# Better dielectric or better metal in a driven wire

## Premises and conventions

- A uniform line runs from $y=0$ to $y=L$. Its resistance $r$ and capacitance $c$ per length do not depend on frequency. It has neither inductance nor leakage. All other conductors are grounded.
- The driver at $y=0$ is a voltage source in series with a linear resistance $R_d$. The load at $y=L$ is a capacitance $C_L$ to ground. All of $R_d$, $C_L$, $r$, $c$, $L$ are positive.
- Line and load are uncharged until the source steps up at $t=0$. Voltages are measured in units of the step height, and $v(t)$ is the voltage on the load.
- A *cut* $x$, with $0<x<1$, multiplies a material constant by $1-x$. **Design D** (better dielectric) cuts the permittivity everywhere around the line. **Design M** (better metal) cuts the resistivity everywhere in its cross-section. Geometry, $R_d$ and $C_L$ stay fixed.
- The *mean delay* (Elmore delay) is $\tau=\int_0^\infty(1-v)\,dt$. The *threshold delay* $t_\eta$ is the time at which $v$ reaches a level $\eta$, with $0<\eta<1$.

## Problem 1. From materials to line constants

Find how the two designs change $r$ and $c$. Then write $r$ and $c$ for a rectangular line of width $w$ and height $h$, with a neighbour at distance $d$ on each side and a plane at distance $d_v$ above and below. Use a plate model: a uniform field in each of the four gaps and none elsewhere.

**Solution.** The axial field is the same across the section, so the conductances of its area elements add:

$$\frac1r=\int\frac{dA}{\rho}.$$

Multiplying the resistivity $\rho$ everywhere by $1-x$ multiplies $r$ by $1-x$.

Let $\kappa$ be the relative permittivity. The transverse potential $\psi$ obeys $\nabla\cdot(\kappa\nabla\psi)=0$, with $\psi=1$ on the line and $\psi=0$ on the other conductors. The field energy gives

$$c=\varepsilon_0\int\kappa\,|\nabla\psi|^2\,dA .$$

A constant factor in $\kappa$ drops out of the equation for $\psi$. So $\psi$ is unchanged and $c$ takes the same factor. For any cross-section,

$$\text{D}:\ (r,c)\to\big(r,(1-x)c\big),\qquad \text{M}:\ (r,c)\to\big((1-x)r,c\big).$$

For uniform $\rho$ and $\kappa$, the plate model has four capacitors in parallel:

$$r=\frac{\rho}{wh},\qquad c=2\varepsilon_0\kappa\left(\frac hd+\frac w{d_v}\right).\tag{1}$$

## Problem 2. Transfer function

Find the ratio $H(s)$ of load voltage to source voltage, with $s$ the Laplace variable.

**Solution.** Ohm's law and charge conservation give, for the transformed voltage $V$ and current $I$,

$$\frac{dV}{dy}=-rI,\qquad \frac{dI}{dy}=-scV .$$

Hence $V''=srcV$. Define

$$T=rcL^2,\qquad \theta^2=sT,\qquad a=\frac{R_d}{rL},\qquad b=\frac{C_L}{cL},\qquad u=1-\frac yL .$$

The solution that meets the load condition $I(L)=sC_LV(L)$ is

$$V=V(L)\,[\cosh\theta u+b\theta\sinh\theta u],$$

$$I=V(L)\,\frac{\theta}{rL}\,[\sinh\theta u+b\theta\cosh\theta u].$$

Indeed, at $u=0$ the current is $V(L)\,b\theta^2/(rL)=sC_LV(L)$. The source voltage is $V(0)+R_dI(0)$. Dividing it by $V(L)$,

$$\frac1H=(1+ab\,\theta^2)\cosh\theta+(a+b)\,\theta\sinh\theta .\tag{2}$$

Introduce two more times,

$$\tau_0=abT=R_dC_L,\qquad \tau_1=(a+b)T=L\,(R_dc+rC_L).$$

Then

$$\frac1H=(1+s\tau_0)\cosh\theta+s\tau_1\frac{\sinh\theta}{\theta}.\tag{3}$$

The five circuit parameters enter through the three times $\tau_0$, $\tau_1$ and $T$. Both $\cosh\theta$ and $\sinh\theta/\theta$ are even in $\theta$, so $1/H$ is an entire function of $s$.

## Problem 3. Mean delay

Find $\tau$, and identify the terms on which each design acts.

**Solution.** The transform of $v$ is $H/s$, and that of $1-v$ is $(1-H)/s$. The integral of $1-v$ over all time is the limit of this transform at $s\to0$.

Insert $\cosh\theta=1+sT/2+O(s^2)$ and $\sinh\theta/\theta=1+O(s)$ in (3):

$$\frac1H=1+s\left(\tau_0+\tau_1+\frac T2\right)+O(s^2).$$

So $\tau=\tau_0+\tau_1+T/2$, or

$$\tau=R_dC_L+R_dcL+rLC_L+\tfrac12rcL^2 .\tag{4}$$

| Term | Resistance | Capacitance charged | Reduced by |
|---|---|---|---|
| $R_dC_L$ | driver | load | neither design |
| $R_dcL$ | driver | wire | D |
| $rLC_L$ | wire | load | M |
| $rcL^2/2$ | wire | wire | both designs |

## Problem 4. The criterion for the mean delay

For equal cuts $x$, decide which design saves more mean delay.

**Solution.** Equation (4) is linear in $c$ at fixed $r$, and linear in $r$ at fixed $c$. The savings are therefore proportional to $x$, for small and large cuts alike:

$$\Delta_D=x\left(R_dcL+\tfrac12rcL^2\right),\qquad \Delta_M=x\left(rLC_L+\tfrac12rcL^2\right).\tag{5}$$

The term in $L^2$ is common to both and cancels in the difference:

$$\Delta_D-\Delta_M=xL\,(R_dc-rC_L).\tag{6}$$

The prefactor $xL$ is positive, so

$$\boxed{\ \Delta_D>\Delta_M\iff R_dc>rC_L\ }$$

at every length. Define the criterion number

$$K=\frac{R_dc}{rC_L}=\frac{L_R}{L_C},\qquad L_R=\frac{R_d}{r},\qquad L_C=\frac{C_L}{c}.\tag{7}$$

Here $L_R$ is the length of wire whose resistance equals the driver's. Likewise $L_C$ is the length whose capacitance equals the load's. The dielectric wins for $K>1$, the metal wins for $K<1$, and $K=1$ is a tie.

## Problem 5. Size of the advantage

Define the sensitivities $S_c=\partial\ln\tau/\partial\ln c$ and $S_r=\partial\ln\tau/\partial\ln r$. Find their ratio as a function of length. Find the length at which they differ most.

**Solution.** By linearity, $\Delta_D/\tau=xS_c$ and $\Delta_M/\tau=xS_r$. In terms of the two lengths, (4) reads

$$\tau=rc\left[L_RL_C+(L_R+L_C)L+\tfrac12L^2\right],$$

and (5) gives

$$S_c=\frac{rcL}{\tau}\left(L_R+\frac L2\right),\qquad S_r=\frac{rcL}{\tau}\left(L_C+\frac L2\right),\qquad \frac{S_c}{S_r}=\frac{2L_R+L}{2L_C+L}.\tag{8}$$

The derivative of the ratio with respect to $L$ is $2(L_C-L_R)/(2L_C+L)^2$, which keeps one sign. The ratio thus moves monotonically from $K$ at $L\to0$ to 1 at $L\to\infty$. For $K\ne1$ it does not reach 1 at any finite length.

The difference is

$$S_c-S_r=\frac{L_R-L_C}{L_RL_C/L+L_R+L_C+L/2}.$$

The denominator is least where $L_RL_C/L=L/2$. The difference is therefore largest in magnitude at

$$L_*=\sqrt{2L_RL_C},\qquad (S_c-S_r)_*=\frac{K-1}{K+1+\sqrt{2K}}.\tag{9}$$

Length sets the size of the advantage; $K$ sets its sign.

## Problem 6. Unequal cuts and resized gates

(a) Let $K>1$. Design D cuts $c$ by $x_c$, and design M cuts $r$ by a larger fraction $x_r$. Which saves more mean delay?

(b) Return to equal cuts. Scale driver and load by a common size factor $m$, so that $R_d\to R_d/m$ and $C_L\to mC_L$. Evaluate the criterion at the size that minimises $\tau$.

**Solution.** (a) The savings are $x_cS_c\tau$ and $x_rS_r\tau$. So D wins when $S_c/S_r>x_r/x_c$. By Problem 5 the left side falls from $K$ to 1 as the line lengthens. There are two cases.

- If $x_r/x_c\ge K$, M wins at every length.
- If $1<x_r/x_c<K$, the two sides cross once. Setting $x_c(2L_R+L)=x_r(2L_C+L)$ gives the crossing below. D wins on shorter lines and M on longer ones.

$$L_\times=\frac{2\,(x_cL_R-x_rL_C)}{x_r-x_c}.\tag{10}$$

The independence of length in Problem 4 thus rests on the premise of equal cuts.

(b) Resizing leaves $\tau_0$ and $T$ unchanged, while

$$\tau_1=L\left(\frac{R_dc}{m}+m\,rC_L\right).$$

This is least where its two terms are equal, at $m=\sqrt K$. The resized circuit has criterion number $K/m^2$, which is then 1. At the optimal size the two designs tie, at every length. A circuit with $K>1$ is one whose gates are smaller than this optimum.

## Problem 7. Poles and waveform

Locate the poles of $H$. Write $H$ as a product and $v(t)$ as a series.

**Solution.** The natural frequencies of a passive RC system are real and negative. Put $\theta=ik$ with $k>0$, so that $s=-k^2/T$. Equation (2) becomes

$$\frac1H=(1-abk^2)\cos k-(a+b)k\sin k=\operatorname{Re}\left[(1+iak)(1+ibk)e^{ik}\right].$$

In polar form this is $1/H=N_aN_b\cos\varphi$, with

$$N_a=\sqrt{1+a^2k^2},\qquad N_b=\sqrt{1+b^2k^2},\qquad \varphi=k+\arctan ak+\arctan bk .$$

The phase $\varphi$ rises from 0 without bound, with positive slope. Hence there is one simple pole for each $n=1,2,\dots$, fixed by

$$\varphi(k_n)=\left(n-\tfrac12\right)\pi .\tag{11}$$

The two arctangents sum to a value between 0 and $\pi$, so

$$\left(n-\tfrac32\right)\pi<k_n<\left(n-\tfrac12\right)\pi .\tag{12}$$

The function $1/H$ is entire in $s$, of order $1/2$, and equals 1 at $s=0$. Hadamard's factorisation theorem gives

$$H=\prod_{n\ge1}\frac1{1+sT/k_n^2}.\tag{13}$$

For the waveform, sum the residues of $He^{st}/s$. The pole at $s=0$ contributes 1. At the other poles use $s\,d/ds=(k/2)\,d/dk$ and $\sin\varphi(k_n)=(-1)^{n-1}$. For $t>0$,

$$v(t)=1-\sum_{n\ge1}B_n\,e^{-k_n^2t/T},\qquad B_n=\left.\frac{2(-1)^{n-1}}{kN_aN_b\,\varphi'}\right|_{k=k_n},\tag{14}$$

where $\varphi'=d\varphi/dk$. Written out, the denominator is

$$kN_aN_b\,\varphi'=kN_aN_b+ak\frac{N_b}{N_a}+bk\frac{N_a}{N_b}.$$

Each part grows with $k$, because $N_a$, $N_b$, $k/N_a$ and $k/N_b$ do. The series therefore alternates with shrinking terms, and a truncation errs by less than the first omitted term. Keeping the first term, the half-swing delay is

$$t_{1/2}\simeq\frac{T}{k_1^2}\ln 2B_1 ,\tag{15}$$

and at this time $v$ differs from $1/2$ by less than $|B_2|\,e^{-k_2^2t/T}$.

## Problem 8. A positivity lemma

Let

$$F(s)=\prod_{n\ge1}\left[p_n+\frac{1-p_n}{1+s\mu_n}\right],$$

with $0\le p_n<1$, $p_1=0$, $\mu_n>0$ and $\sum\mu_n$ finite. Show that $F$ is the Laplace transform of a probability density that is positive for all $t>0$. Deduce that $t_\eta$ is unique.

**Solution.** Factor $n$ is the transform of a random waiting time. That time is zero with probability $p_n$, and otherwise is exponentially distributed with mean $\mu_n$. The product belongs to the sum of independent times of this kind. The sum is finite with probability 1, since its mean is finite.

Let $Y$ be the sum without the first time, and fix $t>0$. Split $Y$ into a finite head and a tail whose mean is below $t/2$.

- By Markov's inequality, the tail is below $t/2$ with nonzero probability.
- The head has finitely many terms, each of which can be arbitrarily small. It too is below $t/2$ with nonzero probability.

Head and tail are independent, so $Y<t$ has nonzero probability. The first time is purely exponential, and the density of the whole sum at $t$ is the expectation

$$\left\langle \mu_1^{-1}e^{-(t-Y)/\mu_1}\,\Theta(t-Y)\right\rangle>0 ,$$

with $\Theta$ the unit step. This proves the lemma.

The product (13) has this form, with $p_n=0$ and $\mu_n=T/k_n^2$. The lower bound in (12) makes $\sum\mu_n$ finite. Since $H$ is the transform of $dv/dt$, the load voltage rises strictly from 0 to 1. It passes each level $\eta$ once.

## Problem 9. The criterion for every threshold

For equal cuts, show that $R_dc>rC_L$ also decides the comparison of threshold delays, for every $\eta$ and every $L$.

**Solution.** Compare the three times of Problem 2 in the two designs. Both have the same $\tau_0$. Both have the same $\tilde T=(1-x)T$, and so the same $\tilde\theta=\sqrt{s\tilde T}$. They differ in $\tau_1$:

$$\tau_{1,M}-\tau_{1,D}=xL\,(R_dc-rC_L).$$

By (3),

$$\frac1{H_M}-\frac1{H_D}=s\,xL\,(R_dc-rC_L)\,\frac{\sinh\tilde\theta}{\tilde\theta}.$$

Multiply by $H_DH_M/s$ to get the transform of $v_D-v_M$:

$$\frac{H_D-H_M}{s}=xL\,(R_dc-rC_L)\,G(s),\qquad G=H_DH_M\frac{\sinh\tilde\theta}{\tilde\theta}.$$

Euler's product is $\sinh\tilde\theta/\tilde\theta=\prod_n\left[1+s\tilde T/(n\pi)^2\right]$. Pair its factor $n$ with factor $n$ of $H_M$ in (13), where $k_n$ now belongs to design M:

$$\frac{1+s\tilde T/(n\pi)^2}{1+s\tilde T/k_n^2}=p_n+\frac{1-p_n}{1+s\tilde T/k_n^2},\qquad p_n=\left(\frac{k_n}{n\pi}\right)^2 .$$

The upper bound in (12) gives $p_n<1$. The remaining factors, those of $H_D$, have $p=0$; list one of them first. Then $G$ meets the conditions of Problem 8. It is the transform of a density $g(t)$, positive for $t>0$ and of unit area. Therefore

$$v_D(t)-v_M(t)=xL\,(R_dc-rC_L)\,g(t).\tag{16}$$

For $K>1$, the waveform of D lies above that of M at all $t>0$. When M reaches the level $\eta$, D has already passed it. For $K<1$ the roles are exchanged, and for $K=1$ the waveforms coincide. Hence

$$\boxed{\ t_{\eta,D}<t_{\eta,M}\iff R_dc>rC_L\ }$$

for every length, every threshold and every equal cut. Integrating (16) over time recovers (6).

## Problem 10. A narrow copper line

A copper line of width $w$ = 15 nm connects a driver of $R_d$ = 5 kΩ to a load of $C_L$ = 0.2 fF. Represent it by the model line (1) with these assumed parameters:

- height $h$ = 30 nm;
- gaps $d$ = 15 nm and $d_v$ = 30 nm;
- effective resistivity of the whole cross-section $\rho$ = 50 Ω·nm;
- relative permittivity $\kappa$ = 3.

All results below are those of this model.

(a) Which design wins for equal cuts?

(b) Find the mean and half-swing delays for $L$ = 10 µm and $x$ = 0.1.

(c) Follow the advantage as the length changes.

(d) Compare $x_c$ = 0.1 with $x_r$ = 0.2.

(e) Which changes of the circuit bring equal cuts to a tie?

**Solution.** (a) From (1), $r$ = 111 Ω/µm and $c$ = 0.133 fF/µm. The two sides of the criterion are

- $R_dc$ = 0.664 ps/µm,
- $rC_L$ = 0.0222 ps/µm.

Their ratio is $K$ = 29.9, which exceeds 1. The better dielectric wins at every length and every threshold.

(b) The four terms of (4), in order, are 1, 6.64, 0.222 and 0.738 ps. From (5), $\Delta_D$ = 0.738 ps and $\Delta_M$ = 0.0960 ps. They differ by 0.642 ps, as (6) requires.

For the waveform, the original line has $a$ = 4.50, $b$ = 0.151 and $T$ = 1.48 ps. Design D divides $b$ by $1-x$, and design M divides $a$ by $1-x$. Both multiply $T$ by $1-x$. Solve (11) for $k_1$, then use (14) and (15):

| Line | $\tau$ (ps) | $k_1$ | $B_1$ | $t_{1/2}$ (ps) |
|---|---|---|---|---|
| original | 8.60 | 0.422 | 1.037 | 6.06 |
| D | 7.86 | 0.418 | 1.037 | 5.54 |
| M | 8.50 | 0.402 | 1.034 | 5.98 |

At these times the first omitted term of (14) is at most 4.0 × 10⁻¹⁶ in the three cases. Design D shortens the half-swing delay by 8.57 %, and design M by 1.25 %.

(c) The two lengths in (7) are $L_R$ = 45 µm and $L_C$ = 1.51 µm. Equations (4) and (8) give:

| $L$ (µm) | $\tau$ (ps) | $S_c$ | $S_r$ | $S_c/S_r$ |
|---|---|---|---|---|
| 1 | 1.69 | 0.396 | 0.0175 | 22.7 |
| 10 | 8.60 | 0.858 | 0.112 | 7.69 |
| 100 | 143 | 0.978 | 0.530 | 1.84 |

The ratio falls toward 1 and stays above it. By (9), the difference $S_c-S_r$ peaks at $L_*$ = 11.6 µm, where it is 0.748.

Equation (8) gives the sensitivities at any length, and the figure shows both and their difference for this line, with $R_d$ = 5 kΩ and $C_L$ = 0.2 fF held fixed. Both vanish on short lines, where $R_dC_L$ dominates the delay, and both approach 1 on long lines, where $rcL^2/2$ dominates. The curves never cross: the dielectric leads at every length, by the widest margin at $L_*$.

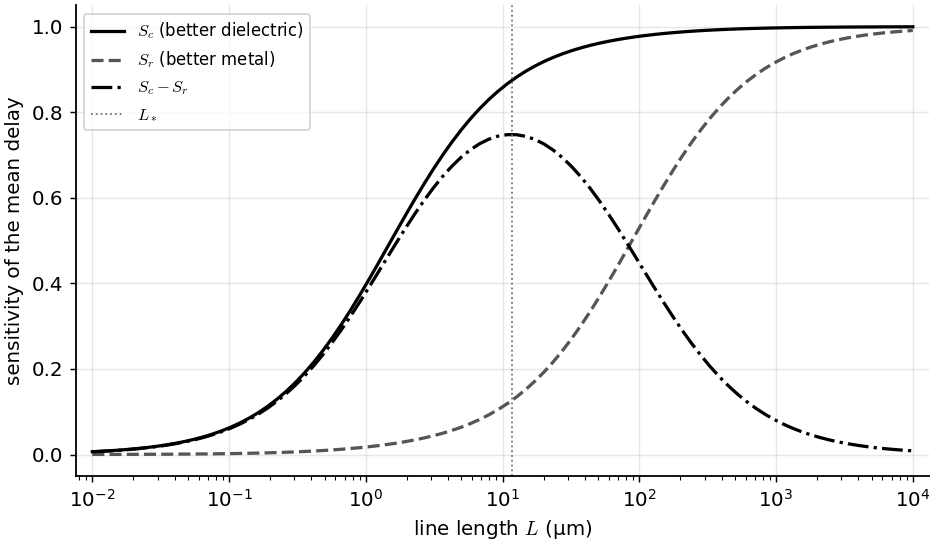

(d) The ratio $x_r/x_c$ lies between 1 and $K$, so (10) applies. The permittivity cut saves more mean delay below $L_\times$ = 84.0 µm. The larger resistivity cut saves more above that length.

(e) A tie needs $K$ to fall to 1. Each of these changes achieves it alone:

- a driver resistance $R_d/K$ = 167 Ω;
- a load $KC_L$ = 5.98 fF;
- driver and load both enlarged by $m=\sqrt K$ = 5.47, the optimum of Problem 6;
- an effective resistivity $K\rho$ = 1.49 Ω·µm;
- a width $w/\sqrt K$ = 2.74 nm, with $h$, $d$ and $d_v$ shrunk in proportion at fixed $\rho$ and $\kappa$. By (1) this leaves $c$ unchanged and makes $r\propto w^{-2}$.

With the given width, driver and load and the assumed geometry and permittivity, a cut in permittivity beats an equal cut in resistivity at any length, as long as the effective resistivity is below 29.9 times the assumed value.